# How should the doping follow a graded heterojunction so that the conduction band stays flat?

**Question**

I have an n-type mirror made of alternating GaAs and $\mathrm{Al_{0.9}Ga_{0.1}As}$ layers, and electrons have to cross every interface. I would like to remove the steps in the conduction band by grading each interface and adjusting the doping inside the grade. What charge density does a flat $E_c$ need? On which side do the extra donors go? And what changes if the grade is linear instead of being made from two parabolas?

---

**Answer**

Put the extra donors on the wide-gap half of each grade and remove the same number from the narrow-gap half. For a conduction-band offset $\Delta E_c$, a permittivity $\varepsilon$ and a grade of total length $L$ made from two parabolas, the space charge is $+qN$ on the wide-gap half and $-qN$ on the narrow-gap half, with

$$N=\frac{4\varepsilon\,\Delta E_c}{q^2L^2}.$$

A linear grade needs two charged sheets instead, one at each end. Here is the derivation.

## Premises and conventions

- The problem is one-dimensional. The grade runs from $x=0$ (narrow-gap layer) to $x=L$ (wide-gap layer). Primes denote $d/dx$.
- $q>0$ is the elementary charge and $\phi$ the electrostatic potential, so an electron has electrostatic energy $-q\phi$.
- $E_0(x)$ is the conduction-band edge set by composition alone, that is, the edge at $\phi=0$. It is constant outside the grade and rises by $\Delta E_c>0$ from the narrow-gap to the wide-gap layer.
- $\varepsilon$ is the same throughout, except where a formula below says otherwise.
- The structure is in thermal equilibrium, so the Fermi level is constant. Dopants are fully ionised and holes are left out.
- The electron density $n(E_c)$ depends on the local distance between $E_c$ and the Fermi level. It decreases strictly as $E_c$ rises, and the effective density of states is taken to be the same in all layers.

## Step 1: the charge that a flat edge requires

The actual band edge is the sum of the compositional and electrostatic parts:

$$E_c(x)=E_0(x)-q\phi(x).$$

Setting $E_c'=0$ gives

$$q\phi'(x)=E_0'(x).$$

The potential must therefore rise towards the wide-gap side and pull the band edge down as fast as the composition lifts it. Poisson's equation is $(\varepsilon\phi')'=-\rho$. Inserting $\phi'=E_0'/q$ yields

$$\rho(x)=-\frac1q\frac{d}{dx}\!\left(\varepsilon\frac{dE_0}{dx}\right),$$

which also holds for a position-dependent $\varepsilon$. For uniform $\varepsilon$ it becomes

$$\boxed{\rho(x)=-\frac{\varepsilon}{q}\,\frac{d^2E_0}{dx^2}}$$

Note that the curvature belongs to $E_0$, the compositional edge. The total edge $E_c$ has no curvature, because it is flat.

Integrating $\rho$ across the whole grade gives $-(\varepsilon/q)$ times the change in $E_0'$. The slope is zero in both outer layers, so the total charge vanishes. A flat edge thus needs a dipole.

## Step 2: why two constant charges mean two parabolas

Suppose you want a charge that is easy to specify: $-qN$ for $0<x<L/2$ and $+qN$ for $L/2<x<L$. Step 1 then fixes the shape of the grade:

$$E_0''=\begin{cases}+K, & 0<x<L/2\\ -K, & L/2<x<L\end{cases}\qquad K=\frac{q^2N}{\varepsilon}.$$

There are no charged sheets, so $E_0'$ is continuous. It starts from zero at $x=0$, and one integration gives

$$E_0'=\begin{cases}Kx, & 0\le x\le L/2\\ K(L-x), & L/2\le x\le L.\end{cases}$$

The two expressions agree at $L/2$, and the second returns to zero at $L$, as the flat outer layer demands. The total rise is the area under this triangle:

$$\Delta E_c=\int_0^{L/2}Kx\,dx+\int_{L/2}^{L}K(L-x)\,dx=\frac{KL^2}{8}+\frac{KL^2}{8}=\frac{KL^2}{4}.$$

Hence $K=4\Delta E_c/L^2$. With $E_0(0)=0$, a second integration gives the biparabolic grade

$$E_0(x)=\begin{cases}2\Delta E_c\,(x/L)^2, & 0\le x\le L/2\\[2pt] \Delta E_c\left[1-2(1-x/L)^2\right], & L/2\le x\le L.\end{cases}$$

Since $N=\varepsilon K/q^2$,

$$\boxed{N=\frac{4\varepsilon\,\Delta E_c}{q^2L^2}}$$

The narrow-gap half curves upwards and carries $-qN$; the wide-gap half curves downwards and carries $+qN$.

You can check this from the dipole. Each half holds a charge $qNL/2$ per area, and the centres of the two halves are $L/2$ apart. The potential step is

$$\frac{1}{\varepsilon}\cdot\frac{qNL}{2}\cdot\frac L2=\frac{qNL^2}{4\varepsilon}=\frac{\Delta E_c}{q},$$

just what is needed to cancel the offset.

## Step 3: the linear grade

For $E_0=\Delta E_c\,x/L$ the curvature is zero inside the grade, so $\rho=0$ there. The slope jumps at the ends, however. Integrating the boxed formula for $\rho$ across an end plane gives the sheet charge per area:

$$\sigma=-\frac{\varepsilon}{q}\left[E_0'(\text{right})-E_0'(\text{left})\right].$$

At $x=0$ the slope jumps from $0$ to $\Delta E_c/L$, and at $x=L$ it drops back to $0$. Therefore

$$\sigma(0)=-\frac{\varepsilon\,\Delta E_c}{qL},\qquad \sigma(L)=+\frac{\varepsilon\,\Delta E_c}{qL}.$$

The negative sheet is at the narrow-gap end and the positive one at the wide-gap end. Each sheet holds half the charge of one half of the biparabolic grade, because the sheets are $L$ apart instead of $L/2$.

## Step 4: from space charge to doping

Space charge is not the same thing as doping, because the mobile electrons count too. Let $C(x)$ be the donor density minus the acceptor density. Then

$$\rho=q\,[C(x)-n(x)].$$

With a flat $E_c$ and a constant Fermi level, $n$ has the same value $n_0$ everywhere. So

$$C(x)=n_0+\frac{\rho(x)}{q}=\begin{cases}n_0-N, & \text{narrow-gap half}\\ n_0+N, & \text{wide-gap half}\\ n_0, & \text{outside the grade.}\end{cases}$$

If the grade is doped with donors alone, the negative charge on the narrow-gap half consists of electrons that outnumber the donors there. Donors alone suffice for the biparabolic grade if $n_0\ge N$, which means

$$L\ge L_{\min}=2\sqrt{\frac{\varepsilon\,\Delta E_c}{q^2n_0}}.$$

In a shorter grade, $C$ is negative on the narrow-gap half and acceptors are needed. The ideal linear grade needs an acceptor sheet for any length $L$: a finite $n_0$ cannot supply a negative sheet of zero thickness.

In a mirror, every second interface is traversed from wide gap to narrow gap. Replacing $x$ by $L-x$ leaves the second derivative unchanged, so the rule is the same at both kinds of interface: more donors on the wide-gap half.

## Step 5: does this doping really produce a flat band?

So far, flatness was assumed and the doping followed. The converse needs proof, since the electrons are free to rearrange.

Insert $C=n_0-(\varepsilon/q^2)E_0''$ into Poisson's equation without assuming that $E_c$ is flat:

$$E_c''=E_0''-q\phi''=E_0''+\frac{q^2}{\varepsilon}\,[C-n(E_c)]=\frac{q^2}{\varepsilon}\,[n_0-n(E_c)].$$

The grade has dropped out. What remains is the equation of a uniformly doped, uniform semiconductor.

Let $E^*$ be the edge energy at which $n(E^*)=n_0$, and write $E_c=E^*+u(x)$. Choose planes $a$ and $b$ in the outer layers where either the field vanishes ($u'=0$) or the edge has its neutral value ($u=0$). Multiply the equation by $u$ and integrate by parts. The boundary term $uu'$ is zero, leaving

$$\int_a^b (u')^2dx+\frac{q^2}{\varepsilon}\int_a^b u\,[n_0-n(E^*+u)]\,dx=0.$$

Because $n$ falls as $E_c$ rises, $n_0-n(E^*+u)$ has the same sign as $u$. Both integrands are non-negative, so both must vanish, and $u=0$ throughout. The flat band is the unique solution. The argument covers the linear grade as well: its sheets cancel the jumps in $E_0'$, so $u'$ stays continuous.

## Step 6: what the parabolas buy you

Among grades of length $L$ without charged sheets, the biparabolic one has the lowest peak charge density. To see this, let $|E_0''|\le M$. The slope vanishes at both ends, so $E_0'(x)$ can exceed neither $Mx$ nor $M(L-x)$. Integrating the smaller of these two bounds gives

$$\Delta E_c\le \frac{ML^2}{4},\qquad\text{so}\qquad M\ge\frac{4\Delta E_c}{L^2}.$$

The peak of $|\rho|/q$ is therefore at least $4\varepsilon\Delta E_c/(q^2L^2)=N$, and the biparabolic grade attains this bound.

## Numbers for one interface of your mirror

Consider a model of one n-type GaAs/$\mathrm{Al_{0.9}Ga_{0.1}As}$ interface at 300 K. For GaAs, the compiled static dielectric constant is 12.87 (Rakita 2019). I assume that this value applies to the whole grade. The other assumed parameters are an offset $\Delta E_c$ of 0.2 eV, a grade length $L$ of 20 nm and an electron density $n_0$ of 2 × 10¹⁸ cm$^{-3}$. The compositional edge $E_0$ is taken to follow the two parabolas of Step 2.

The modulation density is

$$N=\frac{4\varepsilon\,\Delta E_c}{q^2L^2},$$

which evaluates to 1.42 × 10¹⁸ cm$^{-3}$. This is below $n_0$, so donors alone suffice. The corresponding minimum length $L_{\min}$ is 16.9 nm, shorter than the chosen grade. The doping plan is:

| Region | Donor density (cm$^{-3}$) |
|---|---|
| GaAs layer | 2 × 10¹⁸ |
| Narrow-gap half of the grade | 5.78 × 10¹⁷ |
| Wide-gap half of the grade | 3.42 × 10¹⁸ |
| $\mathrm{Al_{0.9}Ga_{0.1}As}$ layer | 2 × 10¹⁸ |

With the same parameters, a linear grade would need an acceptor sheet of 7.11 × 10¹¹ cm$^{-2}$ at the GaAs end and an equal additional donor sheet at the $\mathrm{Al_{0.9}Ga_{0.1}As}$ end. In this model, the biparabolic grade gives the same flat conduction band with two donor levels and no acceptors.

$L$ is varied in the plot, which shows the net doping $C$ in each half of the biparabolic grade for a fixed offset of 0.2 eV, an electron density $n_0$ of 2 × 10¹⁸ cm$^{-3}$ and a dielectric constant of 12.87. The two levels move apart symmetrically about $n_0$ as the grade gets shorter. Below $L_{\min}$, at 16.9 nm, the narrow-gap half has negative $C$ and needs acceptors.

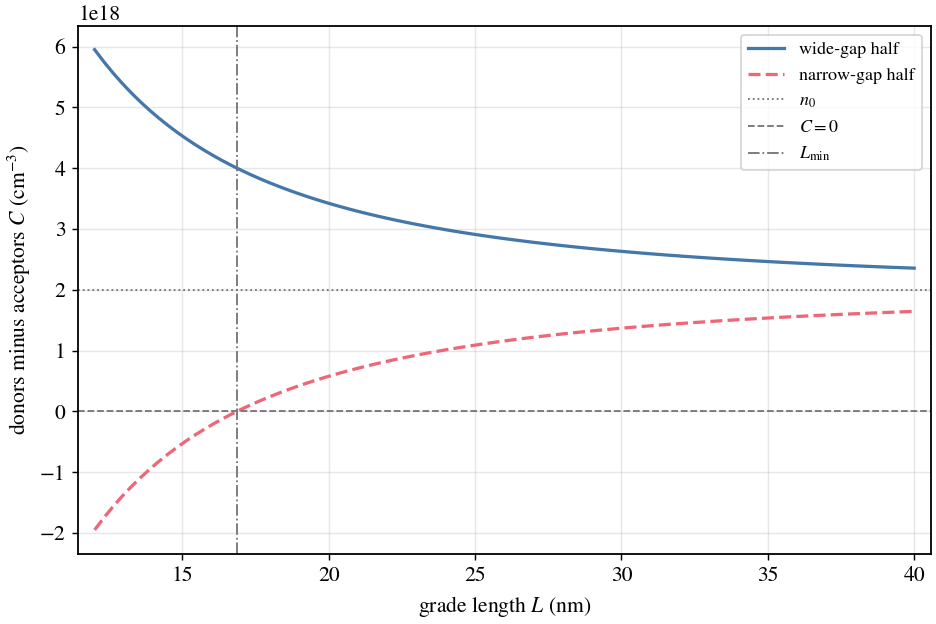

